\paragraph{The premises.}
An npn and a pnp transistor (indices $n$, $p$) each feed their collector current into the other's base. Both are forward active, with constant transit times $\tau_F$ and base lifetimes $\tau_B$. The model has no shunt resistors, depletion capacitances or continuing trigger current. A base charge of magnitude $Q$ drives a collector current $Q/\tau_F$ and recombines at the rate $Q/\tau_B$:
\begin{equation}
\dot Q_n=\frac{Q_p}{\tau_{Fp}}-\frac{Q_n}{\tau_{Bn}},\qquad
\dot Q_p=\frac{Q_n}{\tau_{Fn}}-\frac{Q_p}{\tau_{Bp}}.
\end{equation}
The gains are $\beta=\tau_B/\tau_F$, and the loop gain is $G=\beta_n\beta_p$. Charges proportional to $e^{st}$ require
\begin{equation}\label{char}
\left(s+\frac1{\tau_{Bn}}\right)\left(s+\frac1{\tau_{Bp}}\right)=\frac1{\tau_{Fn}\tau_{Fp}}.
\end{equation}
The growth rate is the larger root.

\paragraph{Two groups suffice.}
Four times allow three ratios, but the transit times enter \eqref{char} as a product. Define
\begin{equation}
\tau_0=\sqrt{\tau_{Fn}\tau_{Fp}},\quad r=\sqrt{\frac{\tau_{Fp}}{\tau_{Fn}}},\quad
a=\frac{\tau_0}{\tau_{Bn}}=\frac r{\beta_n},\quad b=\frac{\tau_0}{\tau_{Bp}}=\frac1{r\beta_p}.
\end{equation}
Then $\sigma=s\tau_0$ obeys $(\sigma+a)(\sigma+b)=1$, whence $\sigma<1$ and
\begin{equation}\label{root}
\sigma=\sqrt{1+\frac{(a-b)^2}4}-\frac{a+b}2.
\end{equation}
The squares of the two terms differ by $1-ab=1-1/G$, so $s>0$ if and only if $G>1$.

\paragraph{Weak feedback.}
Call the longer lifetime $\tau_L$ and the shorter $\tau_S$. Linearising $(1+s\tau_L)(1+s\tau_S)=G$ about $s=-1/\tau_L$ gives
\begin{equation}
s\simeq-\frac1{\tau_L}+\frac G{\tau_L-\tau_S},\qquad 4G\tau_L\tau_S\ll(\tau_L-\tau_S)^2.
\end{equation}
For equal lifetimes, $s=(\sqrt G-1)/\tau_L$.

\paragraph{Near threshold.}
With $T=\tau_{Bn}+\tau_{Bp}$ and $\eta=\tau_{Bn}\tau_{Bp}/T^2\le1/4$, equation \eqref{char} becomes $sT+\eta(sT)^2=G-1$. One iteration gives
\begin{equation}\label{near}
s\simeq\frac{G-1}T\,[1-\eta(G-1)],\qquad \eta|G-1|\ll1.
\end{equation}
The linear law meets the opposite asymptote, $sT=\sqrt{(G-1)/\eta}$, at the crossover $G-1=1/\eta\ge4$.

\paragraph{What high gain means.}
Expanding the square root in \eqref{root} for $a,b\ll1$ yields
\begin{equation}\label{high}
s\simeq\frac1{\tau_0}\left[1-\frac{a+b}2+\frac{(a-b)^2}8\right].
\end{equation}
The limit $1/\tau_0$ thus requires both $\beta_n\gg r$ and $\beta_p\gg1/r$.

\paragraph{One short lifetime.}
For $G>1$ and $a\gg1$, put $\sigma=z/a$, so that $(1+z/a^2)(z+1/G)=1$. Iterating from $z=1-1/G$ gives
\begin{equation}\label{short}
s\simeq\frac{\beta_n}{\tau_{Fp}}\left(1-\frac1G\right)\left(1-\frac1{a^2}\right).
\end{equation}
Since $a=r/\beta_n$, this covers small $\beta_n$ at fixed transit times and, at fixed gains, short $\tau_{Fn}$ or long $\tau_{Fp}$. For $b\gg1$, exchange $n$ with $p$ and $a$ with $b$. As $b\to0$, the asymptotes $\sigma=1$ and $\sigma=1/a$ cross at $\beta_n=r$, where \eqref{root} gives $\sigma=(\sqrt5-1)/2$. The mirror crossover is $\beta_p=1/r$.

\paragraph{Which transit time matters.}
At fixed gains with $G>1$, logarithmic differentiation of $(1+s\beta_n\tau_{Fn})(1+s\beta_p\tau_{Fp})=G$ gives
\begin{equation}
w_n\equiv-\frac{\partial\ln s}{\partial\ln\tau_{Fn}}=\frac1{1+(\sigma+a)^2},\qquad w_p=1-w_n.
\end{equation}
Halving both transit times therefore doubles $s$. At high gains each exponent tends to $1/2$. For $a\gg1$, $w_n\simeq a^{-2}$, and the pnp transit time controls the rate.

\paragraph{A numerical example.}
Assign $\tau_{Fn}=50$ ps and $\tau_{Fp}=1$ ns. Then $\tau_0=224$ ps, the ceiling is $1/\tau_0=4.47$ ns$^{-1}$, and the crossovers lie at $\beta_n=4.47$ and $\beta_p=0.224$. Three assumed pairs of gains give these model rates, in ns$^{-1}$:

\begin{center}
\begin{tabular}{ccccccc}
$\beta_n$ & $\beta_p$ & $a$ & $b$ & $s$ from \eqref{root} & expansion & $w_n$\\ \hline
2 & 0.6 & 2.24 & 0.373 & 0.2790 & 0.2787 from \eqref{near} & 0.16\\
1 & 40 & 4.47 & 0.00559 & 0.9305 & 0.9263 from \eqref{short} & 0.044\\
20 & 2 & 0.224 & 0.112 & 3.729 & 3.729 from \eqref{high} & 0.47
\end{tabular}
\end{center}

The last two rows share $G=40$, yet their rates differ by a factor of 4.01. The loop gain fixes the sign of $s$; its size depends also on how the gain is divided between the transistors.

The plot below shows $s$ from \eqref{root} against $\beta_n$ at four fixed loop gains, with $\beta_p=G/\beta_n$, $\tau_{Fn}=50$ ps and $\tau_{Fp}=1$ ns. Each curve peaks where $a=b$, at $\beta_n=r\sqrt G$, and the peaks rise with $G$ towards the ceiling $1/\tau_0=4.47$ ns$^{-1}$. The two points on the curve for $G=40$ are the last two rows of the table: one lies near the peak, the other far down the flank where the small npn gain limits the rate.

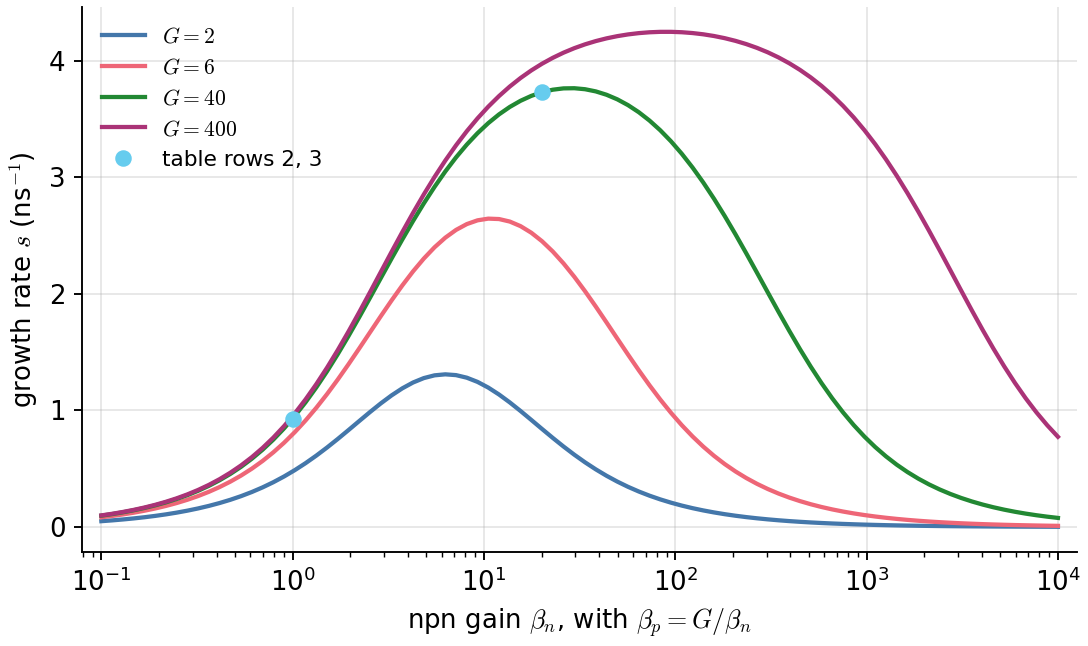

